## Threads left by nearly balanced populations in a germanium layer

### Problem

A model germanium layer on silicon contains two families of threading dislocations with opposite Burgers vectors, every line sense being taken toward the free surface. Their areal densities are $a$ and $b$, with $a\ge b$. When two threads of opposite family meet, both disappear. The densities are uniform across the layer, no threads are created or lost in any other way, and the rate coefficient $K$ is constant during the anneal:

$$\frac{da}{dt}=\frac{db}{dt}=-Kab .$$

Write $n=a+b$ for the total density and $D=a-b$ for the imbalance; the subscript 0 marks $t=0$.

Data:

- initial total density $n_0=$ 2 × 10⁸ cm$^{-2}$
- assumed rate coefficient $K=$ 10⁻¹⁰ cm$^2$ s$^{-1}$
- anneal times $t_1=$ 1000 s and $t_2=$ 20000 s
- target density $n_f=$ 10⁷ cm$^{-2}$

**(a)** Find $a(t)$ and $b(t)$ for $D>0$ and $b_0>0$, and take the limit $D\to0$ at fixed $n_0$.

**(b)** For balanced populations, find $n(t_1)$ and the time needed to reach $n_f$.

**(c)** Find $n(t_1)$ for $D=$ 8 × 10⁶, 4 × 10⁶ and 2 × 10⁶ cm$^{-2}$, and show how the balanced value is approached.

**(d)** For the smallest of these imbalances, compare $n(t_2)$ with the balanced law.

### Solution

**(a)** Subtracting the two rate equations gives $d(a-b)/dt=0$, so $D$ keeps its initial value $a_0-b_0$. With $b=a-D$,

$$\frac{da}{a(a-D)}=\frac1D\left(\frac1{a-D}-\frac1a\right)da=-K\,dt .$$

Integration from $0$ to $t$ yields

$$\frac{a-D}{a}=\frac{b_0}{a_0}e^{-KDt},$$

and therefore

$$a(t)=\frac{D\,a_0}{a_0-b_0e^{-KDt}},\qquad b(t)=\frac{D\,b_0e^{-KDt}}{a_0-b_0e^{-KDt}} .$$

As $t\to\infty$, $b\to0$ and $a\to D$: the residual density is the initial imbalance.

For the balanced limit, write the denominator as

$$a_0-b_0e^{-KDt}=D+b_0\left(1-e^{-KDt}\right)=D\left[1+Kb_0t+O(D)\right].$$

The factor $D$ cancels. Since $a_0$ and $b_0$ both tend to $n_0/2$,

$$a,b\to\frac{n_0/2}{1+Kn_0t/2},\qquad n_{\rm bal}(t)=\frac{n_0}{1+Kn_0t/2}.$$

This density tends to zero as $t\to\infty$.

**(b)** The dimensionless group at $t_1$ is

$\tfrac12Kn_0t_1=\tfrac12\,($10⁻¹⁰ cm$^2$ s$^{-1})($2 × 10⁸ cm$^{-2})($1000 s$)=$ 10.

Hence $n_{\rm bal}(t_1)=$ 1.8182 × 10⁷ cm$^{-2}$. Solving the balanced law for time gives

$$t_f=\frac2K\left(\frac1{n_f}-\frac1{n_0}\right),$$

where cm$^2$ divided by cm$^2$ s$^{-1}$ leaves seconds. The result is $t_f=$ 1900 s.

**(c)** Insert $a_0=(n_0+D)/2$ and $b_0=(n_0-D)/2$ into $a+b$, and multiply numerator and denominator by $e^{KDt/2}$. This gives

$$n(t)=D\,\frac{n_0+D\tanh(KDt/2)}{D+n_0\tanh(KDt/2)} .$$

Let $\tau=Kt/2$, which has the unit of area. Using $\tanh(D\tau)=D\tau-D^3\tau^3/3+\dots$,

$$n=\frac{n_0+D^2\tau+\dots}{1+n_0\tau-n_0D^2\tau^3/3+\dots},$$

so the leading excess over the balanced law is

$$n-n_{\rm bal}\simeq D^2\left[\frac{\tau}{1+n_0\tau}+\frac{n_0^2\tau^3}{3(1+n_0\tau)^2}\right].$$

There is no term linear in $D$. At $t_1$, with all densities in cm$^{-2}$:

| $D$ | $n(t_1)$ | $n-n_{\rm bal}$ | leading excess |
|---|---|---|---|
| 8 × 10⁶ | 1.9339 × 10⁷ | 1.16 × 10⁶ | 1.17 × 10⁶ |
| 4 × 10⁶ | 1.8474 × 10⁷ | 2.92 × 10⁵ | 2.93 × 10⁵ |
| 2 × 10⁶ | 1.8255 × 10⁷ | 7.32 × 10⁴ | 7.33 × 10⁴ |

Each halving of $D$ divides the leading excess by four.

**(d)** For $D=$ 2 × 10⁶ cm$^{-2}$ and $t_2=$ 20000 s, the exponent is $KDt_2=$ 4. The full solution gives

$n(t_2)=$ 2.07 × 10⁶ cm$^{-2}$,

which exceeds $D$ by 3.66 percent. The balanced law gives

$n_{\rm bal}(t_2)=$ 9.95 × 10⁵ cm$^{-2}$,

which is less than $D$. The actual total cannot fall that far, because $n=D+2b\ge D$. The balanced law reaches the value $D$ at

$$t_D=\frac2K\left(\frac1D-\frac1{n_0}\right),$$

here 9900 s. Beyond $t_D$ it violates this bound. The limit $D\to0$ at fixed time therefore gives the balanced decay, whereas at fixed $D>0$ a sufficiently long anneal leaves the density $D$. As $D\to0$, $t_D$ grows without bound and the residue vanishes.

The full solution for $D=$ 8 × 10⁶, 4 × 10⁶ and 2 × 10⁶ cm$^{-2}$ is compared with the balanced law in a plot of total density against anneal time, with $n_0=$ 2 × 10⁸ cm$^{-2}$ and $K=$ 10⁻¹⁰ cm$^2$ s$^{-1}$ held fixed. Each full curve levels off at its own $D$, while the balanced curve keeps falling. The smaller the imbalance, the longer the full solution stays close to the balanced law; the vertical line marks $t_D$ for the smallest $D$.

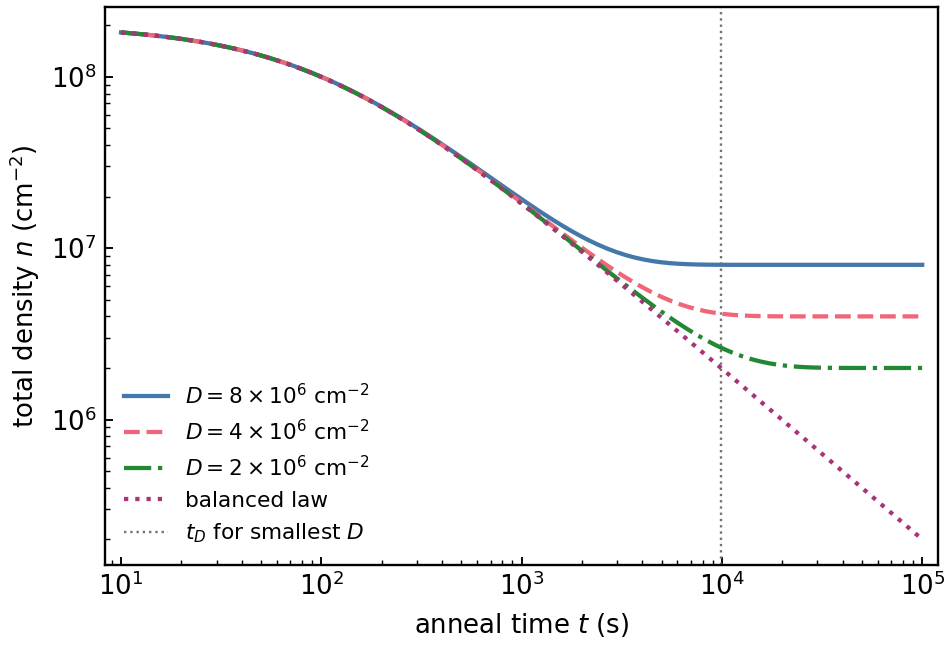

